# The sign of the correction to RPA

Take H$_2$ with only two active orbitals, bonding $g$ and antibonding $u$, separated by a Hartree–Fock gap $\varepsilon$. An interaction $K$ mixes the configuration $g^2$ with $u^2$, and moving the pair costs $2\Delta$. The random phase approximation (RPA) keeps only ring diagrams of the correlation energy $E_c$, whereas this small model can also be solved exactly. To compare the two, we turn the interaction on by a factor $\lambda$, keeping the mean-field reference fixed.

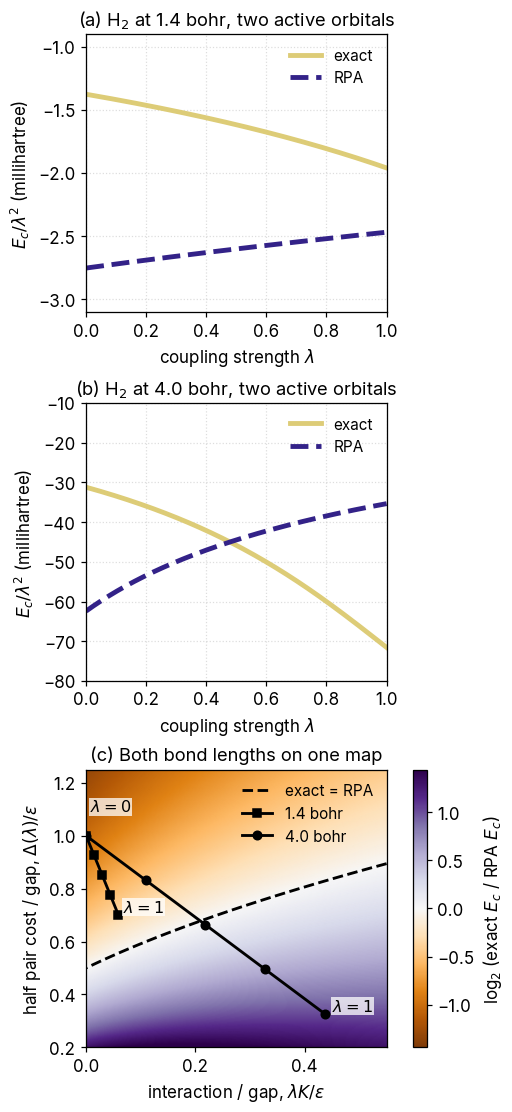

**Step 1: the starting ratio.** Divide the two intercepts at $\lambda=0$ in panel (a), then do the same in (b). The ratio is the same, although the energies differ more than twentyfold. The rings sum over four spin combinations of two excitations $g\to u$. Two of these would put electrons of equal spin into the same orbital. Exchange removes them, so

$$\frac{E_c^{\rm exact}}{\lambda^2}\to-\frac{K^2}{2\varepsilon},\qquad \frac{E_c^{\rm RPA}}{\lambda^2}\to-\frac{K^2}{\varepsilon}.$$

**Step 2: the slopes.** As $\lambda$ grows, the yellow curves fall and the blue ones rise. The exact pair becomes cheaper to move, because the moved electrons no longer feel the mean field for which $\varepsilon$ was computed. RPA keeps $\varepsilon$, and its repeated rings damp the fluctuation. In (b) the curves cross. Beyond that point, the correction that must be added to RPA is negative.

**Step 3: the condition.** Panel (c) replaces $\lambda$ by two ratios: interaction to gap, and half the pair cost to gap. For weak interaction the exact energy is about $-(\lambda K)^2/(2\Delta)$, against $-(\lambda K)^2/\varepsilon$ for RPA. Equating them predicts where the dashed line meets the left edge; check it there. Orange means that RPA gives too much correlation, violet too little.

Each path has markers at steps of $0.25$ in $\lambda$. Use the crossing you read in (b) to predict between which two circles the path meets the dashed line.

**Step 4: direction and length.** The path for $1.4$ bohr is the steeper one: per unit of $\lambda K/\varepsilon$, its pair cost falls faster. Yet it stays in the orange. Continue it with a ruler, and it needs between one and two more steps to reach the dashed line. What keeps the short bond on the orange side is therefore the length of its path, not its direction. With a large gap, the full interaction is spent before the pair cost has fallen far enough.

The numbers belong to the cc-pVDZ basis and a static interaction screened by the other orbitals. "Exact" refers to the two-orbital model, not to the whole molecule.